The first explosion limit in a furnace tube: which way it moves, and how far

The question. Air leaks into hydrogen in a long furnace tube of radius R = 15 cm, at a temperature T = 1000 K and a total pressure p = 300 Pa. The air makes up a mole fraction y = 0.1 of the gas. Chain branching outruns the loss of H atoms to an absorbing wall when

2 k_b [O₂] > D (j/R)².   (1)

Here k_b is the rate coefficient of H + O₂ → OH + O, [O₂] is the number density of oxygen molecules, D is the diffusion coefficient of H atoms, and j = 2.405 is the first zero of the Bessel function J₀. Change one condition at a time: the radius, the leak, the temperature, the nitrogen content, the wall, or the clear bore. In which direction does the critical pressure move, by what factor, and does the furnace end up above it?

Beside the word "outruns". The gas is ideal, at rest, uniformly mixed and at one temperature. The H atoms are a trace species whose number density n depends on the time t and the distance r from the axis. They move by Fick diffusion and are removed at the wall; the model contains no chain termination in the gas. Consumption of the reactants and release of heat are left out, so the equation for n is linear. Explosion means exponential growth of n under these premises, and the first limit p_c is the pressure at which decay turns into growth.

Beside the factor 2. The model has three reactions:

H + O₂ → OH + O,
O + H₂ → OH + H,
OH + H₂ → H₂O + H.

Hydrogen is in excess, and O and OH are taken to be quasi-steady: they react where they are formed. One branching event then consumes one H atom, returns one through O, and returns two more through the two OH radicals. The net gain is two atoms, so the source of H per unit volume is φn, with φ = 2 k_b [O₂].

Beside the number j. The balance of H atoms is

∂n/∂t = (D/r) ∂(r ∂n/∂r)/∂r + φn,  with n = 0 at r = R.

Its modes that are finite on the axis have the form J₀(μr/R) exp(σt), with σ = φ − Dμ²/R². The wall requires μ to be a zero of J₀, and the smallest zero gives the largest growth rate:

σ = φ − Dj²/R².   (2)

This mode is positive throughout the interior, so any initial population of atoms has a positive overlap with it. The sign of σ therefore decides between growth and decay, whatever the size of the seed, and σ > 0 is condition (1).

Beside "D varies as 1/p". In a dilute gas each binary diffusion coefficient is inversely proportional to the total pressure. Write C/p for H in hydrogen, and C/(ρp) for H in either nitrogen or oxygen. For a trace species, Blanc's law adds the reciprocals of the binary coefficients, weighted by mole fraction:

D = C/(wp),  with w = 1 − y + ρy.   (3)

The factor w measures how much more the mixture hinders an H atom than pure hydrogen does.

Beside "p_c varies as 1/R". Let f be the oxygen fraction of the air, so that x = fy is the oxygen fraction of the mixture and [O₂] = xp/(k_B T), with k_B the Boltzmann constant. Pressure enters the competition twice: it speeds up branching and it slows down escape. The ratio of gain to loss is

B = φR²/(Dj²) = 2 k_b x w p²R²/(j² C k_B T) = (p/p_c)²,   (4)

and B = 1 gives

p_c = (j/R) √[C k_B T/(2 k_b x w)].   (5)

At fixed composition and temperature the product p_c R is constant. Equation (4) also supplies a rule for fully absorbing walls, for which B varies as p² both before and after a change: if the change multiplies B by some factor at fixed pressure, it divides p_c by the square root of that factor.

Beside the starting point. The model takes k_b = A exp(−Θ/T) and C proportional to T^m. Its assumed parameters are A = 2 × 10⁻¹⁰ cm³/s, Θ = 8000 K, C = 100 Pa m²/s at the starting temperature, m = 1.5, ρ = 2 and f = 0.2. All numerical results below are those of this model. They begin with x = 0.020, w = 1.10, k_b = 6.71 × 10⁻¹⁴ cm³/s and D = 0.303 m²/s.

Branching runs at φ = 58.3 s⁻¹ and wall loss at Dj²/R² = 77.9 s⁻¹. Thus B = 0.749 and p_c = 347 Pa, and the furnace starts below its limit. From here on, p_c denotes this starting value and a prime marks a value after a change. Each change is made from the starting point.

Change 1. The radius is doubled.

By reasoning: the time an atom needs to reach the wall grows as R², while the branching rate is untouched. The ratio B is multiplied by four. Halving the pressure would halve the gain and double the loss, which undoes the change, so the limit must fall to one half.

By calculation: equation (5) gives p_c′ = 173 Pa. At the operating pressure the wall loss drops to 19.5 s⁻¹, and equation (2) gives σ = 38.8 s⁻¹. The gas in which atoms died away in the narrow tube now multiplies them by e every 25.7 ms.

Change 2. The air fraction is doubled at the same total pressure.

By reasoning: twice the oxygen means twice the branching rate, which by itself would multiply the limit by 1/√2 = 0.707. The extra air also takes the place of hydrogen. Since ρ > 1, this slows the escape of atoms, so the limit should fall somewhat further.

By calculation: the air fraction becomes y′ = 0.20 and the hindrance factor w′ = 1.20. Equation (5) gives

p_c′/p_c = √[yw/(y′w′)] = 0.677.

The limit falls to 235 Pa, below the operating pressure. The additional oxygen supplies most of the shift, and the slower diffusion the rest.

Change 3. The temperature is raised to 1100 K at the same pressure.

By reasoning: three effects compete. The rate coefficient rises, with logarithmic slope Θ/T. The oxygen density falls as 1/T, and the diffusion coefficient rises as T^m; both of these favour the wall. Taking the square root as the rule requires,

d ln p_c/d ln T = (1 + m − Θ/T)/2.

Heating lowers the limit when Θ/T > 1 + m. Here Θ/T = 8.0 and the slope is −2.75, so treating the slope as constant predicts a factor of 0.769.

By calculation: equation (5) at the two temperatures gives

p_c′/p_c = (T′/T)^((1+m)/2) exp[(Θ/2)(1/T′ − 1/T)] = 0.783.

The limit is 272 Pa, again below the operating pressure. The fall is smaller than the estimate because Θ/T decreases over the interval, and the magnitude of the slope decreases with it.

Change 4. Nitrogen is added on top of the gas already present.

By reasoning: let nitrogen be admitted to an additional partial pressure p_N = 100 Pa, with the partial pressures of hydrogen and oxygen unchanged. The oxygen fraction falls, but φ depends on the oxygen density, which stays the same. The nitrogen obstructs the way to the wall, so the furnace moves toward explosion. If the added gas hindered atoms as much as the original mixture does, B would grow in proportion to the total pressure, by a factor of 1.33. Since ρ > w, the factor should be larger.

By calculation: Blanc's law gives 1/D′ = (wp + ρp_N)/C, so

B′/B = 1 + ρp_N/(wp) = 1.61,

and B′ = 1.20. The limit of the new mixture is (p + p_N)/√B′ = 365 Pa. It has risen, but the total pressure has risen past it, to 400 Pa. Setting B′ = 1 shows that the crossing occurs at an addition of wp(1/B − 1)/ρ = 55.4 Pa. Under these premises a gas that takes part in no reaction can start the explosion.

Change 5. Nitrogen replaces part of the mixture at the same total pressure.

By reasoning: let a fraction z = 0.5 of the mixture be replaced. Now the oxygen density does fall, and that effect by itself would raise the limit by 1/√(1 − z) = 1.41. Slower diffusion works in the opposite direction, so the rise should be smaller.

By calculation: x′ = (1 − z)x and w′ = (1 − z)w + ρz, so

B′/B = (1 − z)[1 + (ρ/w − 1)z].

This ratio is 0.705, and the limit rises by a factor of 1.19, to 413 Pa. The slope of B′/B at z = 0 is ρ/w − 2, so the first portion of nitrogen raises the limit if ρ < 2w and lowers it if ρ > 2w. In this model the slope is −0.182, against −1 for the dilution of oxygen by itself. Slower diffusion cancels most of the initial benefit.

Change 6. The wall absorbs atoms at a finite rate.

By reasoning: replace the condition n = 0 by −D ∂n/∂r = κn at r = R, with an assumed loss velocity κ = 1 m/s that is independent of pressure. Atoms now survive longer, so the limit falls. For a weakly absorbing wall the profile is nearly flat, and the loss rate is κ times the ratio of surface to volume, or 2κ/R.

To compare this with branching, define s = √(φD) and q = R√(φ/D). The velocity s = 4.20 m/s is independent of pressure and radius, while q = jp/p_c by equation (4). Since φ = sq/R, the balance φ = 2κ/R gives q = 2κ/s. The predicted factor on the limit is 2κ/(js) = 0.198.

By calculation: inserting J₀(μr/R) into the new wall condition gives μJ₁(μ)/J₀(μ) = κR/D = qκ/s, where J₁ is the Bessel function of order one. The atoms multiply when q exceeds the lowest root μ. At the limit q = μ, so

J₁(q)/J₀(q) = κ/s.   (6)

The left side rises from zero to infinity as q goes from 0 to j. There is thus one root in that interval, and it tends to j as κ → ∞, which recovers the absorbing wall. Here q = 0.463, so p_c′/p_c = q/j = 0.192 and p_c′ = 66.7 Pa, slightly below the flat-profile estimate.

Equation (6) contains neither R nor p, and q is proportional to pR. The limit therefore scales as 1/R for any fixed κ. That scaling does not by itself establish that the wall absorbs every atom that reaches it.

Change 7. An absorbing rod is placed along the axis.

By reasoning: take a rod of radius r₀ = 3 mm, with n = 0 on its surface. It adds 2.0 percent to the absorbing area, but it stands where the atoms were most numerous. By Rayleigh's principle, μ²/R² for the lowest mode is the minimum of ∫|∇n|² dS / ∫n² dS over the cross-section, among profiles that vanish on the absorbing surfaces. Forcing n to vanish on the rod as well raises this minimum, so the limit rises.

For the size, multiply the old mode ψ = J₀(jr/R) by g = ln(r/r₀)/L, where L = ln(R/r₀). Integration by parts shows that the quotient increases by ∫ψ²|∇g|² dS / ∫ψ²g² dS. To leading order in 1/L, the numerator is 2π/L and the denominator is πR²J₁(j)². Hence μ² ≈ j² + 2/[L J₁(j)²], and to the same order

p_c′/p_c = μ/j ≈ 1 + 1/[j² J₁(j)² L] = 1.16.

By calculation: in the annulus the mode is a combination of J₀ and the Bessel function of the second kind, Y₀. It vanishes on both surfaces when

J₀(μr₀/R) Y₀(μ) − J₀(μ) Y₀(μr₀/R) = 0.

The lowest root is μ = 2.88, so p_c′/p_c = 1.20 and p_c′ = 416 Pa. The rise of 20 percent is several times the fractional gain in area, because the effect of a thin rod is set by the reciprocal of the logarithm of R/r₀.

Beside the answer. The last column divides the pressure in the furnace after each change by the limit after that change. A value above 1 means explosion.

Case | limit relative to the start | limit in Pa | pressure over limit
Starting point | 1 | 347 | 0.865
Radius doubled | 0.500 | 173 | 1.73
Air fraction doubled | 0.677 | 235 | 1.28
Temperature raised | 0.783 | 272 | 1.10
Nitrogen added on top | 1.05 | 365 | 1.10
Nitrogen at the same pressure | 1.19 | 413 | 0.726
Weakly absorbing wall | 0.192 | 66.7 | 4.50
Rod on the axis | 1.20 | 416 | 0.721

Five of the seven changes carry the model furnace across its first limit. The rod and the replacement by nitrogen at constant pressure move it further below.

Each curve in the figure rises through zero at its own first limit: the wider tube, the larger leak and the higher temperature move the crossing from 347 Pa to below the operating pressure of 300 Pa, while the rod moves it up to 416 Pa. The curves give the growth rate σ of the lowest mode against the total pressure, for the starting point and for these four changes. Apart from the one condition changed, R = 15 cm, T = 1000 K and y = 0.1, and all surfaces absorb fully.

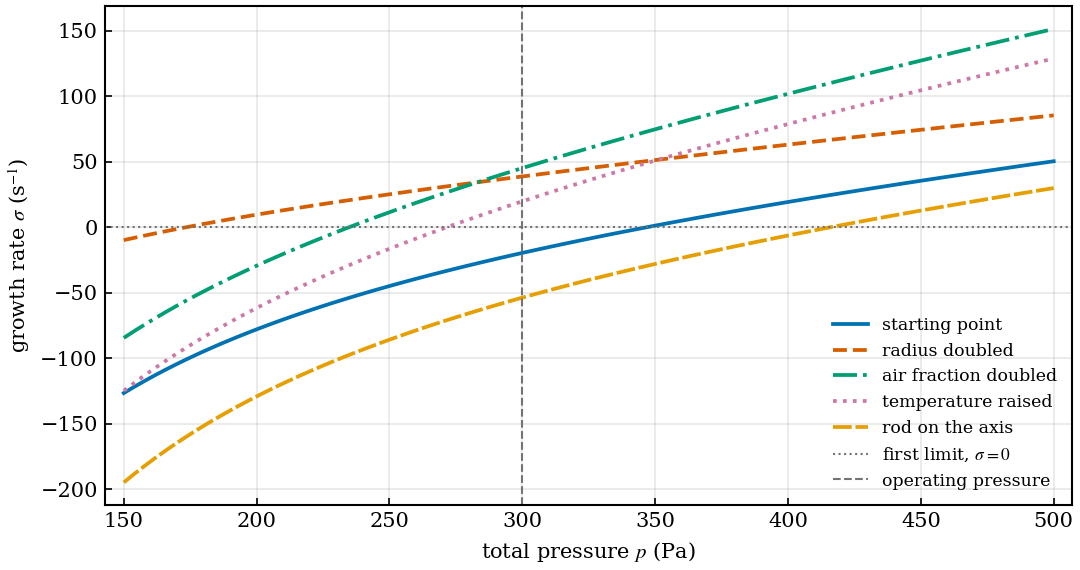

